\section*{Alpha emission from a uniformly contaminated layer}

The surface alpha emissivity $\Phi$ is the mean number of alpha particles that leave one face of a layer per unit area and unit time. It follows from the activity in the volume, the thickness of the layer and the range of the particles. For a layer of thickness $t$ the result is
\begin{equation}
\Phi(t)=
\begin{cases}
\dfrac{qt}{2}\left(1-\dfrac{t}{2R_a}\right), & 0\le t\le R_a,\\[2ex]
\dfrac{qR_a}{4}, & t\ge R_a,
\end{cases}
\label{eq:result}
\end{equation}
where $q$ is the volume alpha activity and $R_a$ the alpha range in the layer material.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The layer is flat, has thickness $t$ and extends without limit sideways. Alphas are produced at the same mean rate $q$ per unit volume and unit time everywhere in it, and $q$ is constant in time.
\item Each alpha starts in a random direction, with equal probability per unit solid angle.
\item Each alpha travels in a straight line and stops after the path length $R_a$ in the layer material. It leaves the layer if it reaches a face before it has travelled this distance.
\item No alphas enter the layer from outside.
\end{enumerate}

The quantity $q$ counts alpha emissions, not all decays. If a nuclide has $A_V$ decays per unit volume and unit time, and a fraction $b$ of them emits an alpha, then $q=bA_V$.

The face under study is called the front face. The depth $z$ is measured from it into the layer, so that $0\le z\le t$. The angle $\theta$ lies between the direction of flight and the outward normal of the front face, and $\mu=\cos\theta$.

\subsection*{Step 1: escape probability from a given depth}

The full solid angle is $4\pi$, and an element of solid angle is $d\Omega=\sin\theta\,d\theta\,d\varphi$. Integration over the azimuth $\varphi$ gives a factor $2\pi$, and $\sin\theta\,d\theta$ has the magnitude $d\mu$. The probability of a direction cosine between $\mu$ and $\mu+d\mu$ is therefore
\begin{equation}
\frac{2\pi\,d\mu}{4\pi}=\frac{d\mu}{2},\qquad -1\le\mu\le1 .
\label{eq:iso}
\end{equation}

An alpha with $\mu\le0$ does not approach the front face. One with $\mu>0$ that starts at depth $z$ must cover the path
\begin{equation}
p=\frac{z}{\mu}
\label{eq:path}
\end{equation}
to reach it. Escape requires $p<R_a$, which is the same as $\mu>z/R_a$. Since $\mu$ cannot exceed 1, no alpha escapes from a depth $z\ge R_a$. For smaller depths, the escape probability is the integral of Eq.~(\ref{eq:iso}) over the allowed cosines:
\begin{equation}
P(z)=\frac12\int_{z/R_a}^{1}d\mu
=\frac12\left(1-\frac{z}{R_a}\right),\qquad 0\le z\le R_a .
\label{eq:escape}
\end{equation}
At the surface $P=1/2$, because half of all directions point outward. The probability then falls linearly and reaches zero at $z=R_a$.

\subsection*{Step 2: sum over depth}

A slice between $z$ and $z+dz$ produces $q\,dz$ alphas per unit area and unit time, of which the fraction $P(z)$ leaves through the front face. An oblique alpha emerges at a point displaced sideways from its origin. Because the layer is uniform and unlimited sideways, as many alphas are displaced into a given surface area as out of it. The slice thus contributes $qP(z)\,dz$ to the emissivity.

If $t\le R_a$, every depth in the layer contributes:
\begin{align}
\Phi(t)&=\frac q2\int_0^t\left(1-\frac{z}{R_a}\right)dz
=\frac q2\left[z-\frac{z^2}{2R_a}\right]_0^t \nonumber\\
&=\frac{qt}{2}\left(1-\frac{t}{2R_a}\right).
\label{eq:thin}
\end{align}

If $t\ge R_a$, the integrand vanishes below the depth $R_a$, and the upper limit becomes $R_a$:
\begin{equation}
\Phi_\infty=\frac q2\int_0^{R_a}\left(1-\frac{z}{R_a}\right)dz
=\frac q2\left(R_a-\frac{R_a}{2}\right)=\frac{qR_a}{4}.
\label{eq:thick}
\end{equation}
Equations (\ref{eq:thin}) and (\ref{eq:thick}) together are Eq.~(\ref{eq:result}).

\subsection*{Step 3: the same sum ordered by direction}

The order of summation can be exchanged. For a fixed $\mu>0$, the condition $z<\mu R_a$ selects the depths from which alphas escape. The contributing depth is the smaller of $t$ and $\mu R_a$, so
\begin{equation}
\frac{d\Phi}{d\mu}=\frac q2\min(t,\mu R_a),\qquad 0<\mu\le1 .
\label{eq:angle}
\end{equation}
For $t\le R_a$ the two expressions meet at $\mu=t/R_a$, and integration gives
\begin{align}
\Phi&=\frac q2\left[\int_0^{t/R_a}\mu R_a\,d\mu+\int_{t/R_a}^{1}t\,d\mu\right]\nonumber\\
&=\frac q2\left[\frac{t^2}{2R_a}+t-\frac{t^2}{R_a}\right]
=\frac{qt}{2}\left(1-\frac{t}{2R_a}\right),
\end{align}
in agreement with Eq.~(\ref{eq:thin}). For $t\ge R_a$, Eq.~(\ref{eq:angle}) becomes $d\Phi/d\mu=qR_a\mu/2$. The number of alphas leaving a thick layer per unit surface area and unit solid angle is then proportional to $\cos\theta$.

\subsection*{Step 4: path already travelled at the surface}

The remaining range of an emerging alpha is $R_a-p$. To find how $p$ is distributed, start from the contribution $(q/2)\,d\mu\,dz$ of a direction interval and a depth interval. At fixed $\mu$, Eq.~(\ref{eq:path}) gives $dz=\mu\,dp$. The requirement $z=\mu p\le t$ limits $\mu$ to values up to the smaller of 1 and $t/p$. Hence
\begin{equation}
\frac{d\Phi}{dp}=\frac q2\int_0^{\min(1,\,t/p)}\mu\,d\mu
=\frac q4\min\!\left(1,\frac{t^2}{p^2}\right),\qquad 0<p<R_a .
\label{eq:pathdist}
\end{equation}
For $t\ge R_a$ the right side is the constant $q/4$. The remaining ranges of alphas from a thick layer are therefore spread evenly between 0 and $R_a$, with mean $R_a/2$. For $t<R_a$, integration of Eq.~(\ref{eq:pathdist}) again yields the emissivity:
\begin{equation}
\Phi=\frac q4\left[\int_0^t dp+\int_t^{R_a}\frac{t^2}{p^2}\,dp\right]
=\frac q4\left[2t-\frac{t^2}{R_a}\right].
\end{equation}

\subsection*{How the emissivity saturates}

Division of Eq.~(\ref{eq:thin}) by Eq.~(\ref{eq:thick}) gives, with $x=t/R_a\le1$,
\begin{equation}
\frac{\Phi}{\Phi_\infty}=2x-x^2=1-(1-x)^2 .
\label{eq:ratio}
\end{equation}
Two consequences follow.
\begin{itemize}
\item As $x\to0$, the ratio of $\Phi$ to $qt/2$ tends to 1. Half of the alphas produced then leave through the front face.
\item The slope $d\Phi/dt=(q/2)(1-t/R_a)$ falls to zero at $t=R_a$. The two branches of Eq.~(\ref{eq:result}) therefore join with equal value and equal slope.
\end{itemize}
An emissivity measured on a layer with $t\ge R_a$ determines the product $qR_a$. To obtain $q$ from it, the range must be known separately.

\subsection*{Numerical illustration: a model solder layer}

Consider a model solder layer with a single alpha emitter distributed uniformly through it. The emitter is assumed to be so long-lived that $q$ stays constant during the count, and its decay product is assumed to be stable. All its alphas have the same range. The assumed parameters are a volume alpha activity $q=$ 5000~$\mathrm{m^{-3}\,s^{-1}}$ and a range $R_a=$ 20~$\mu$m in the solder. The layer is 8~$\mu$m thick.

The thickness is below the range, with $x=t/R_a=$ 0.400, so Eq.~(\ref{eq:thin}) applies. Its two factors are
\begin{itemize}
\item $qt/2=$ 0.0200~$\mathrm{m^{-2}\,s^{-1}}$, the rate at which alphas start toward the front face;
\item $1-t/(2R_a)=$ 0.800, the fraction of these that reach it.
\end{itemize}
Their product is the emissivity, $\Phi=$ 0.0160~$\mathrm{m^{-2}\,s^{-1}}$.

A layer of the same solder 40~$\mu$m thick exceeds the range. Equation (\ref{eq:thick}) gives it the saturated emissivity $\Phi_\infty=$ 0.0250~$\mathrm{m^{-2}\,s^{-1}}$. The thinner layer thus emits a fraction 0.640 of the saturated value, as Eq.~(\ref{eq:ratio}) requires, although it contains a fraction 0.200 of the activity per unit area.

The emissivity bends gradually away from the thin-layer line $qt/2$ and joins the saturated value $qR_a/4$ without a kink at $t=R_a$, as the plot against layer thickness shows for fixed $q=$ 5000~$\mathrm{m^{-3}\,s^{-1}}$ and $R_a=$ 20~$\mu$m. The two limiting forms meet at $t=R_a/2$, where the full result is only a fraction 0.75 of $\Phi_\infty$.

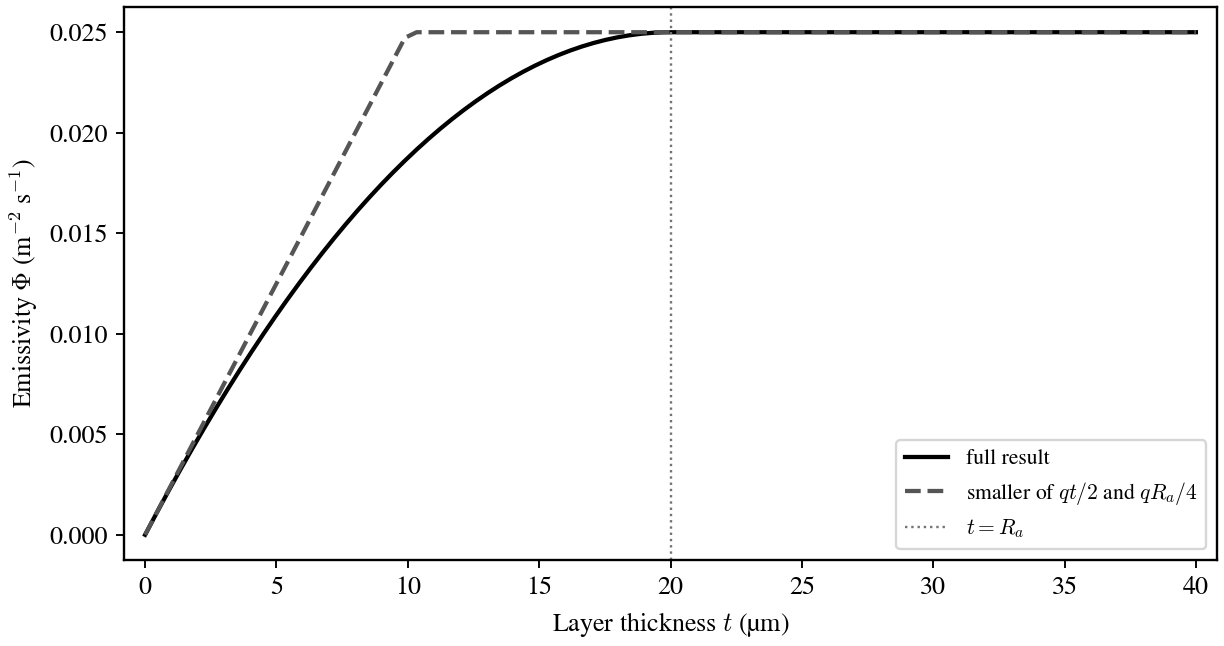

Let a counter view 0.1~$\mathrm{m^2}$ of the thinner layer for 500000~s and register every alpha that leaves this area. The expected count is $\Phi$ times area times time, or 800 alphas. These values belong to the model with its assumed $q$ and $R_a$.